# Radiation-limited quality factor of a small baffled piston

**Result.** A rigid piston of area $A$ and total moving mass $M$ oscillates at resonance with angular frequency $\omega$. It sits in an infinite rigid baffle and radiates from one face into a half-space of fluid with density $\rho$ and sound speed $c$. If its largest width $D$ satisfies $kD\ll 1$, where $k=\omega/c$, and radiation is its sole loss, then

$$Q=\frac{2\pi c M}{\rho\,\omega A^2}.$$

The mass $M$ is the mass of the piston plus the mass $m$ of fluid that moves with it. The shape of the piston enters through $m$ alone.

**Conventions and premises.** The fluid fills $z>0$, is lossless and at rest on average, and obeys linear acoustics. Oscillating quantities are real parts of complex amplitudes times $e^{-i\omega t}$. The piston velocity along $+z$ has the real peak amplitude $V$. The width $D$ is the largest distance between two points of the piston face. The quality factor is $2\pi$ times the stored energy divided by the energy lost per cycle.

## Problem 1: Pressure of a vibrating face

Show that the pressure amplitude in the fluid is

$$p(\mathbf r)=-\frac{i\omega\rho V}{2\pi}\int_A\frac{e^{ikR}}{R}\,dS',\qquad R=|\mathbf r-\mathbf r'|.$$

**Solution.** Take first a small source in the baffle with volume velocity $U$. Try the outgoing wave

$$p_U=-\frac{i\omega\rho U}{2\pi}\,\frac{e^{ikR}}{R}.$$

It satisfies the Helmholtz equation for $R>0$, because $(Rp_U)''=-k^2Rp_U$. The linear momentum equation $-i\omega\rho\,v=-\partial p/\partial R$ gives the radial velocity $v=(i\omega\rho)^{-1}\,\partial p_U/\partial R$. The flow through a hemisphere of radius $R$ is therefore

$$2\pi R^2v=U(1-ikR)\,e^{ikR},$$

which tends to $U$ as $R\to0$. On the baffle the velocity is radial and so lies in the plane, and the rigid wall condition holds.

Each element $dS'$ of the piston is such a source with $U=V\,dS'$. The sum over all elements has normal velocity $V$ on the piston and zero on the baffle. Since the outgoing solution with given normal velocity is unique, this sum is the pressure.

## Problem 2: Radiation resistance

Let $Z=V^{-1}\int_A p\,dS=R_r-i\omega m$, with real $R_r$ and $m$. Show that for a piston of any shape

$$R_0\left[1-\frac{(kD)^2}{6}\right]\le R_r\le R_0,\qquad R_0=\frac{\rho\,\omega^2A^2}{2\pi c}.$$

**Solution.** Integrate the pressure of Problem 1 over the face and take the real part:

$$R_r=\frac{\omega\rho}{2\pi}\int_A\!\int_A\frac{\sin kR}{R}\,dS'\,dS.$$

For $x\ge0$, $x-x^3/6\le\sin x\le x$. With $x=kR$ and $R\le D$ the integrand obeys

$$k\left[1-\frac{(kD)^2}{6}\right]\le\frac{\sin kR}{R}\le k.$$

The double integral of the constant $k$ is $kA^2$, and $\omega\rho kA^2/(2\pi)=R_0$. This proves both bounds, and $R_r\to R_0$ relative to $R_0$ as $kD\to0$.

## Problem 3: The same loss from the far field

Show that for $kD\to0$ the power crossing a distant hemisphere is $P=\tfrac12R_0V^2$.

**Solution.** Place the origin on the piston and let $\mathbf n$ be the unit vector towards the field point. For $r\to\infty$ the pressure of Problem 1 becomes

$$p=-\frac{i\omega\rho V}{2\pi}\,\frac{e^{ikr}}{r}\int_A e^{-ik\mathbf n\cdot\mathbf r'}\,dS'.$$

The phase obeys $|k\mathbf n\cdot\mathbf r'|\le kD$, so the integral tends to $A$ as $kD\to0$. The mean intensity of the outgoing wave is $|p|^2/(2\rho c)$, and the hemisphere has area $2\pi r^2$. Hence

$$P=\frac{2\pi r^2}{2\rho c}\,\frac{\omega^2\rho^2V^2A^2}{4\pi^2r^2}=\frac{\rho\,\omega^2A^2V^2}{4\pi c}=\frac12R_0V^2.$$

The work done at the face and the energy carried away agree.

## Problem 4: Fluid mass on a disc

Show that a disc of radius $a$ has

$$m_0\left[1-\frac{(kD)^2}{2}\right]\le m\le m_0,\qquad m_0=\frac{8}{3}\rho a^3 .$$

**Solution.** The imaginary part of $Z$ gives

$$m=\frac{\rho}{2\pi}\int_A\!\int_A\frac{\cos kR}{R}\,dS'\,dS.$$

Since $1-x^2/2\le\cos x\le1$, the stated bounds hold with

$$m_0=\frac{\rho}{2\pi}J(a),\qquad J(a)=\int_A\!\int_A\frac{dS'\,dS}{R}.$$

To find $J$, let a disc of radius $s$ grow by a ring of area $2\pi s\,ds$. From a point on the rim, a chord at angle $\theta$ to the diameter has length $2s\cos\theta$. In polar coordinates about that point,

$$\int\frac{dS'}{R}=\int_{-\pi/2}^{\pi/2}2s\cos\theta\,d\theta=4s.$$

Each pair of one ring point and one disc point counts twice in $J$, so $dJ=2\cdot4s\cdot2\pi s\,ds$. Integration from $0$ to $a$ gives $J=16\pi a^3/3$, and therefore $m_0=8\rho a^3/3$.

## Problem 5: Quality factor

A piston of mass $M_p$ is held by a lossless spring of stiffness $K$. Show that at resonance $Q=\omega M/R_r$ with $M=M_p+m$, and that this becomes the stated result for $kD\to0$.

**Solution.** The fluid pushes on the piston with the force amplitude $-ZV=-R_rV+i\omega mV$. The term $i\omega mV$ is $-m$ times the acceleration amplitude $-i\omega V$. In steady motion under a drive force $F_d(t)$, the displacement $x$ thus obeys

$$M\ddot x+R_r\dot x+Kx=F_d(t),$$

with $m$ and $R_r$ taken at the drive frequency. Resonance is the condition $K=M\omega^2$.

With $\dot x=V\cos\omega t$ and $x=(V/\omega)\sin\omega t$, the stored energy, which includes the kinetic energy assigned to $m$, is

$$E=\tfrac12M\dot x^2+\tfrac12Kx^2=\tfrac12MV^2.$$

The loss per cycle is

$$\int_0^{2\pi/\omega}R_r\dot x^2\,dt=\frac{\pi R_rV^2}{\omega}.$$

The definition of $Q$ then gives $Q=\omega M/R_r$. Inserting $R_r\to R_0$ from Problem 2 yields

$$Q=\frac{\omega M}{R_0}=\frac{2\pi cM}{\rho\,\omega A^2}.$$

## Problem 6: Polysilicon plate in nitrogen

A polysilicon plate is modelled as a rigid disc of radius 100 µm and thickness 2 µm, with an assumed density of 2300 kg/m³. Its spring sets the resonance, fluid mass included, at 100 kHz. The plate lies flush in a wide rigid chip surface, and no gas passes its rim. The oscillating pressure on its back face is set to zero. The nitrogen is an ideal gas at 300 K and 100 kPa with molecular mass $m_g=$ 28.0 amu and an assumed heat-capacity ratio $\gamma=$ 1.4. Find the radiation-limited $Q$ and bound its error within this model.

**Answer.** $Q=$ 470.

**Solution.** For gas pressure $p_g$ and temperature $T$, the ideal-gas law and adiabatic sound propagation give

$$\rho=\frac{p_gm_g}{k_BT},\qquad c=\sqrt{\frac{\gamma k_BT}{m_g}}.$$

The mass of the plate is its density times $A$ times its thickness, with $A=\pi a^2$. The total mass is taken as $M_0=M_p+m_0$.

| Quantity | Value |
|---|---|
| Gas density $\rho$ | 1.12 kg/m³ |
| Sound speed $c$ | 353 m/s |
| Acoustic wavelength $2\pi/k$ | 3.53 mm |
| Size parameter $kD=2ka$ | 0.356 |
| Plate mass $M_p$ | 1.45 × 10⁻¹⁰ kg |
| Fluid mass $m_0$ | 2.99 × 10⁻¹² kg |
| Radiation resistance $R_0$ | 1.97 × 10⁻⁷ kg/s |

The result $Q_0=2\pi cM_0/(\rho\omega A^2)$ then has the value 470.

The bounds on $R_r$ and $m$ from Problems 2 and 4 enclose the quality factor $\omega(M_p+m)/R_r$ at finite $kD$:

$$Q_0\left[1-\frac{m_0(kD)^2}{2M_0}\right]\le Q\le\frac{Q_0}{1-(kD)^2/6}.$$

For this plate the limits are 469.6 and 480.3.

The ratio $Q/Q_0$ is plotted against the resonance frequency, which the spring sets, for a plate of radius 100 µm and thickness 2 µm in nitrogen at 300 K and 100 kPa. The quality factor from the full integrals for $R_r$ and $m$ rises above $Q_0$ with frequency but stays well below the upper bound. At the plate's 100 kHz the ratio is 1.005.

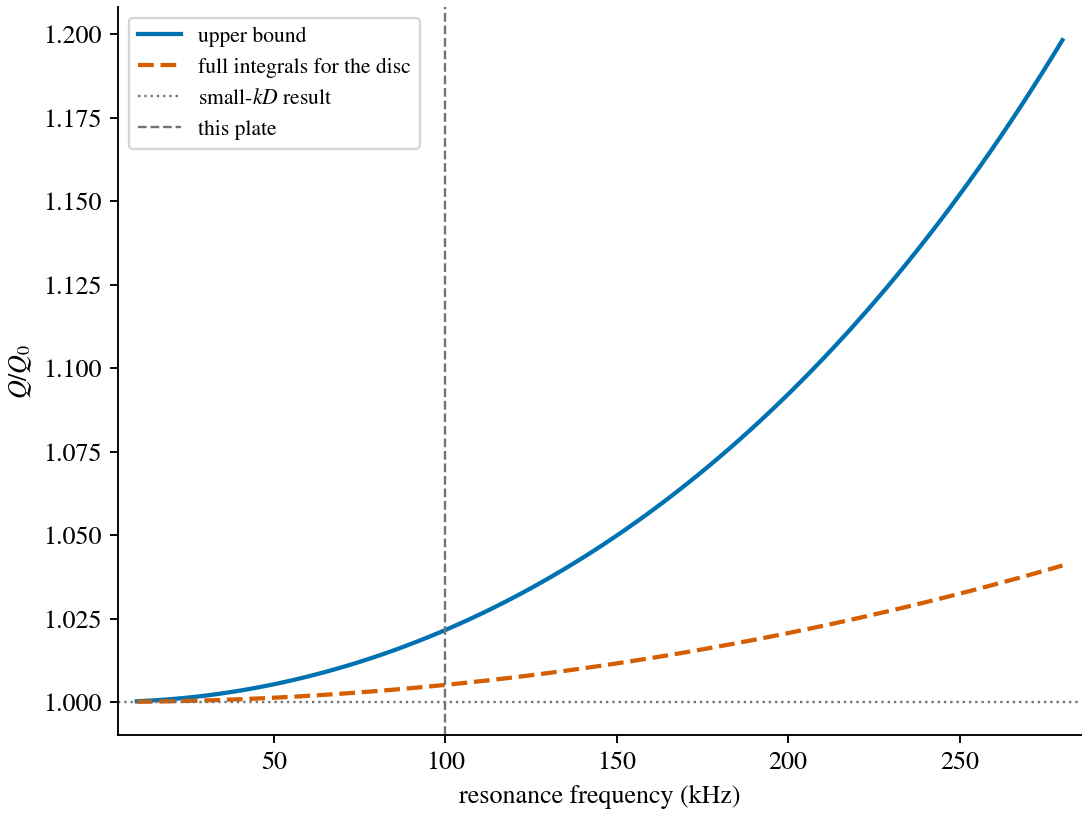

The dependence on pressure follows by separating the two masses:

$$Q_0=\frac{2\pi c}{\omega A^2}\left(\frac{M_p}{\rho}+\frac{8a^3}{3}\right).$$

At fixed temperature $c$ is constant and $\rho$ is proportional to $p_g$. With the spring adjusted to keep $\omega$ fixed, a tenth of the pressure gives $Q_0=$ 4620 under the same premises. The increase is less than tenfold because the second term does not depend on pressure.